# Donated charge and bonding energy in an open methyl bridge

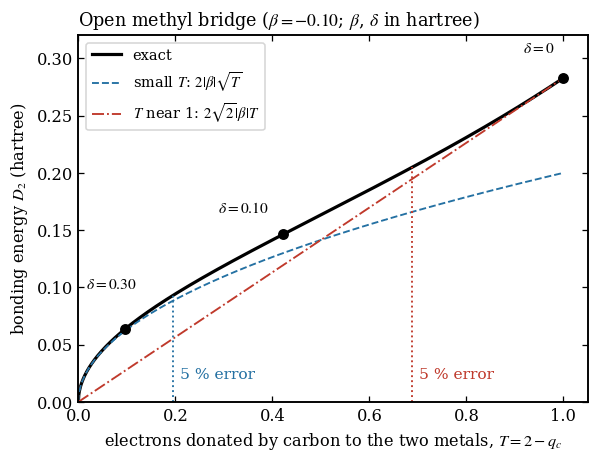

**Figure 1.** Bonding energy $D_2$ of an open M–CH₃–M bridge against the charge $T$ that carbon donates to the two metals together, from a three-orbital Hückel model with two electrons. Black: exact model result. Blue dashed and red dash-dotted: limiting forms for small $T$ and for $T$ near 1. Dotted verticals mark where each form falls 5 % below the exact curve. The metal hybrids lie $2\delta$ above the carbon hybrid; $\delta$ varies along the black curve, with three values marked. The metal–carbon coupling is fixed at $\beta=-0.10$ hartree, a round model value that represents no particular metal. $D_2$ is counted from a carbon lone pair beside empty metal hybrids.

## The slope of a ray is an orbital gap

Donated charge is counted within the finished bridge, whereas bonding energy compares the bridge with its uncoupled parts. Figure 1 connects the two through a third quantity, the gap $\Delta$ between the bonding and antibonding orbitals formed by carbon and the in-phase pair of metal hybrids. Draw a straight ray from the origin to any point on the black curve. Its slope is this gap:

$$\frac{D_2}{T}=\Delta=2\sqrt{\delta^2+2\beta^2}.$$

The reason lies in the starting orbital. The carbon hybrid is a mixture of the bonding and antibonding orbitals, with antibonding weight $T/2$. When the bridge forms, each electron loses that antibonding part and is lowered by $(T/2)\Delta$. Two electrons gain $T\Delta$.

The marker at $\delta=0.10$ provides a check. Its coordinates, about 0.42 electrons and 0.147 hartree, give a slope of 0.35 hartree per electron. The orbital energies give $2\sqrt{0.01+0.02}=0.346$ hartree, in agreement with the reading. The red line is itself such a ray, drawn to the marker at $\delta=0$, where the gap is smallest. A ray to the leftmost marker is more than twice as steep. The most polar of the three marked bridges therefore has the weakest bonding but the largest bonding energy per donated electron.

This also explains the steep start of the black curve. At weak mixing, the energy gained through the coupling is proportional to the amplitude on the metals, while the donated charge is proportional to the square of that amplitude. Half of the coupling gain is spent on placing charge in the higher metal hybrids, and what remains is $2|\beta|\sqrt{T}$, the blue curve. A small population change can thus accompany a substantial bonding energy.

## Two approximations that agree

Between the dotted verticals, both limiting forms are in error by more than 5 %. Follow the blue and red curves to their crossing inside this interval. There they predict the same energy, about 0.14 hartree, yet the black curve directly above stands near 0.16 hartree. Two approximations built from opposite limits agree with each other and still miss the exact result by more than a tenth.

The gap shows why they err in the same direction. The red form keeps $\Delta$ at its $\delta=0$ value, although every bridge with $\delta>0$ has a larger one. The blue form follows from the exact gap at given charge,

$$\Delta=\frac{2\sqrt{2}\,|\beta|}{\sqrt{T(2-T)}},$$

when $2-T$ is replaced by 2, which also makes the gap too small. Each form is therefore a lower bound for $0<T<1$, and the higher of the two is always the better estimate. Their crossing marks the charge at which the choice between them should change.

For a bridge described by this model, a known charge and bonding energy would together fix $\Delta$ without a separate value for $\beta$ or $\delta$. This gap is a difference of orbital energies, not a predicted absorption energy, because electron repulsion is not treated explicitly. Nor is it the gap to the lowest empty orbital: the out-of-phase combination of the metal hybrids, which does not couple to carbon, lies between the two levels.